Reading a hidden overlay shift from a single-peaked gap histogram

1. The grating and its gaps

Two EUV exposures form the lines of one model grating. Exposure A prints lines at period P, and exposure B places one line midway between each pair of them. Let exposure B be displaced to the right by an overlay error d, constant over the sampled area. Let the mean line widths be w_A and w_B. The mean gaps to the left and to the right of a B line are then

left: P/2 + d − (w_A + w_B)/2
right: P/2 − d − (w_A + w_B)/2

Pause and predict: if exposure B prints wider lines than exposure A, does that difference separate the two gap populations?

It does not. Both means contain the same sum w_A + w_B, so a difference in width moves them together. Their common centre is m = (P − w_A − w_B)/2, and the populations sit at m + d and m − d.

Around these means each measured gap scatters. The model assumes that the scatter is Gaussian, independent from gap to gap, and of the same standard deviation s in both populations. Measurement noise is counted in s. The two populations are equally numerous.

2. The data

A record of N = 200000 gaps has lost its labels: nobody noted which gap was a left one and which a right one. What survives is the pooled histogram, summarised by two averages about the sample mean. With u = gap − m, they are

V = average of u² = 0.893 nm²
M₄ = average of u⁴ = 2.264 nm⁴

These values were made for this exercise and rounded to the last digit shown. The task is to find |d| and s, to attach errors to both, and to decide whether the underlying distribution has one peak or two.

3. When are there two peaks?

Write δ = |d|. The pooled probability density is the mean of two Gaussians centred at u = +δ and u = −δ. Expanding the squares in the exponents gives

f(u) = [1/(s√(2π))] · exp[−(u² + δ²)/(2s²)] · cosh(uδ/s²)

Pause and predict: the two centres differ as soon as δ > 0. Does the density then have two peaks at once?

Differentiate the logarithm of f:

f′/f = [δ tanh(uδ/s²) − u]/s²

For u > 0 and δ > 0, set y = uδ/s². The bracket becomes

u · [(δ²/s²) · (tanh y)/y − 1]

The function (tanh y)/y tends to 1 as y → 0 and to 0 as y → ∞. Its derivative is

(2y − sinh 2y)/(2y² cosh² y)

This is negative because sinh x > x for x > 0. So (tanh y)/y falls steadily from 1 to 0, and two cases follow.

If δ ≤ s, the bracket is negative for every u > 0. The density falls away from the centre on both sides, and there is one peak. The case δ = 0 is a single Gaussian and belongs here too.

If δ > s, the bracket starts positive and changes sign once. There is one peak at positive u, its mirror image at negative u, and a minimum between them.

The density is therefore bimodal if and only if |d| > s. A separation 2|d| between the population means has to exceed twice the scatter s before a second peak appears.

4. Two moments for two unknowns

Each deviation can be written u = ±d + sz, where z is a standard normal variable. Odd powers of z average to zero, and the averages of z² and z⁴ are 1 and 3. Hence

V = s² + d²
M₄ = d⁴ + 6d²s² + 3s⁴

Pause and predict: V alone cannot separate scatter from shift. Which combination of V and M₄ would remove s altogether?

A single Gaussian has M₄ = 3V², so try the departure from that relation:

Q = 3V² − M₄
  = 3s⁴ + 6s²d² + 3d⁴ − d⁴ − 6d²s² − 3s⁴
  = 2d⁴

The scatter has dropped out. The inversion is

|d| = (Q/2)^(1/4)
s = √(V − d²)

The sign of d is lost, because exchanging +d and −d leaves the pooled density unchanged. The record can tell how far exposure B was displaced, but not in which direction.

Now insert the data:

Q = 0.128 nm⁴
|d| = 0.503 nm
s = 0.800 nm

The inferred shift is smaller than the inferred scatter, so the fitted density has one peak. The shift is nevertheless there: it contributes d² = 0.253 nm² to the variance. A single peak does not imply zero overlay error.

5. A verdict without solving for d and s

Pause and predict: rescaling all deviations by one factor cannot change the number of peaks. What dimensionless number built from V and M₄ should decide it?

Take the kurtosis K = M₄/V² and the ratio r = |d|/s. The moment formulas give

K = 3 − 2r⁴/(1 + r²)²

The fraction r²/(1 + r²) increases with r, so K decreases with r. At the threshold r = 1 it equals 3 − 2/4 = 5/2. Within this model the density has two peaks if and only if K < 5/2.

The data give K = 2.839, which lies on the single-peak side. What remains is to find how firmly the data place it there.

6. How errors enter the shift

Let δV and δM be small errors in V and M₄. To first order,

δQ = 6·V·δV − δM

Since Q = 2d⁴, we also have δQ = 8|d|³ δ|d|. Therefore

δ|d| = (6·V·δV − δM)/(8|d|³)

The cube in the denominator is the price of lost labels: as the shift becomes small, a given error in Q produces an ever larger error in |d|.

The scatter follows from s² = V − d²:

δs = [(4d² − 6·V)·δV + δM]/(8d²s)

Next we need the statistical sizes of δV and δM. Both come from the same gaps, so their covariance is needed as well as their variances. For an average over N independent values, each variance or covariance is that of one value divided by N. Write

C₂₂ = M₄ − V²
C₂₄ = M₆ − V M₄
C₄₄ = M₈ − M₄²

Then Var(δV) = C₂₂/N, Cov(δV, δM) = C₂₄/N and Var(δM) = C₄₄/N.

Two details justify these formulas here. First, even powers of u have the same mean in both populations, so a strict alternation of left and right gaps gives the same variances as a random choice of signs. Second, the use of the sample mean in place of m has no first-order effect, because the odd moments of the pooled density vanish.

The higher moments follow from the binomial expansion of (±d + sz)ⁿ. For even n,

Mₙ = Σ n!/[(n − 2j)! j! 2ʲ] · |d|ⁿ⁻²ʲ s²ʲ, with j running from 0 to n/2

We evaluate M₆ and M₈ at the inferred |d| and s.

Pause and predict: a sample with a few extra wide deviations has both V and M₄ too large. Does this common movement increase or reduce the error in Q?

It reduces it, because δV and δM enter Q with opposite signs:

Var(δQ) = [36·V²·C₂₂ − 12·V·C₂₄ + C₄₄]/N

The correlation coefficient of δV and δM is 0.876. The standard error of Q is 0.0074 nm⁴. Had we treated the two errors as independent, the middle term would have been missing and the result would have been 2.8 times as large.

Division by 8|d|³ gives the standard error of the shift. For the scatter, the same rule with A = 6·V − 4d² gives

Var(δs) = [A²·C₂₂ − 2·A·C₂₄ + C₄₄]/(64 d⁴ s² N)

With one standard error after each ± sign, the inferred parameters are

|d| = 0.503 ± 0.007 nm
s = 0.800 ± 0.005 nm

7. Rounding is an error too

The printed V can be off by up to 0.0005 nm², and the printed M₄ by up to 0.0005 nm⁴. In the worst case the two contributions to Q add. To first order the resulting bounds are

for |d|: (6·V · 0.0005 nm² + 0.0005 nm⁴)/(8|d|³) = 0.0031 nm
for s: (A · 0.0005 nm² + 0.0005 nm⁴)/(8d²s) = 0.0016 nm

Both bounds are smaller than the corresponding statistical errors. Yet a rounding step that looks tiny beside V is not tiny beside the shift information, since Q is a small difference: here Q is 5.7 percent of M₄.

8. How firm is the single peak?

Pause and predict: to find the error of r = |d|/s, may we combine the relative errors of |d| and s as though they were independent?

We may not, since both were inferred from the same two averages. The route through K takes care of their correlation. Differentiating K = M₄/V² gives

δK = (δM − 2KV δV)/V²

and hence

Var(δK) = [C₄₄ − 4KV C₂₄ + 4K²V² C₂₂]/(V⁴N)

Differentiating the relation between K and r gives

δr = −[(1 + r²)³/(8r³)] δK

The results are

K = 2.839 ± 0.009
r = 0.629 ± 0.013

Combining the errors of |d| and s as independent would have given 0.0098 for the standard error of r, which is too small. The reason lies in the covariance. The variance of δr/r is the sum of the two relative variances minus twice the relative covariance. Since the true value exceeds the sum, the covariance is negative: when the inferred shift comes out too large, the inferred scatter tends to come out too small.

The kurtosis lies 37 standard errors above the threshold 5/2. Under the stated model, the data place the grating firmly on the single-peak side.

9. What would the labels have been worth?

Suppose the record had kept the labels, with N/2 gaps in each population. The shift is then estimated as half the difference between the two sample means. Each mean has variance 2s²/N, so the estimate has variance

(1/4) · (2s²/N + 2s²/N) = s²/N

Its standard error is s/√N = 0.0018 nm. The unlabelled estimate has an error 4.1 times as large. Because both errors fall as 1/√N, matching the labelled precision without labels would take 17 times as many gaps. Labels would also restore the sign of d.

The shift |d| is varied in the figure, with s = 0.800 nm and N = 200000 held fixed, and the first-order standard error of its estimate is plotted with and without labels. Without labels the error climbs steeply towards small shifts; well above |d| = s it approaches the constant labelled error.

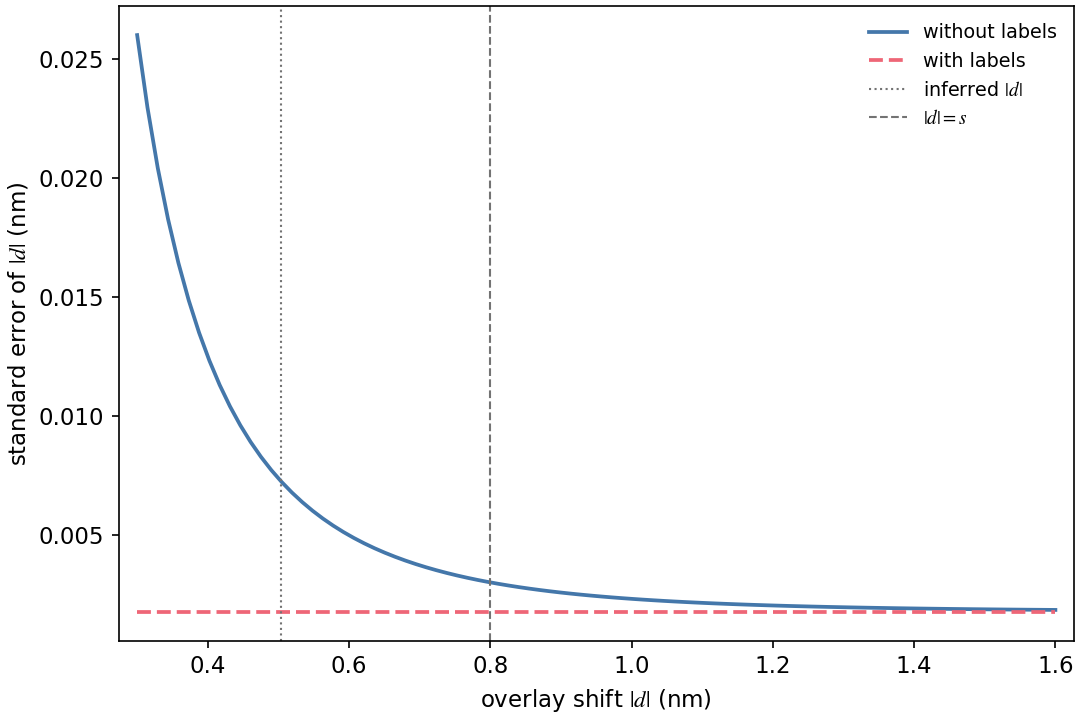

Pause and predict: for a shift already much smaller than s, how many more unlabelled gaps are needed to keep the same relative error when the shift is halved?

As |d|/s → 0, the variance of δQ tends to 24s⁸/N. The relative error of |d| is the error of Q divided by 8d⁴. Setting that relative error equal to e gives

N = (3/8) · (s/|d|)⁸/e²

Halving the shift multiplies the required number by 2⁸ = 256. With labels, the relative error is s/(|d|√N), and halving the shift multiplies the number by 4.

10. Try the inversion yourself

A second unlabelled record, also made for this exercise, comes from the same kind of grating after a change in overlay:

V = 1.643 nm²
M₄ = 6.085 nm⁴

Before calculating |d|, decide the number of peaks. Then predict whether half the distance between the peaks equals |d|.

Solution. The kurtosis is K = 2.25, below 5/2, so the density has two peaks. The inversion gives |d| = 1.00 nm and s = 0.800 nm.

The positive peak position solves

u = |d| tanh(u|d|/s²)

Because the hyperbolic tangent is below 1, the peak must lie inside |d|. Numerically it lies at u = 0.883 nm. Half the peak separation therefore underestimates the overlay shift: the flank of each population pulls the other's peak towards the centre. The moment inversion corrects for this overlap, and it works in the same way on both sides of the threshold.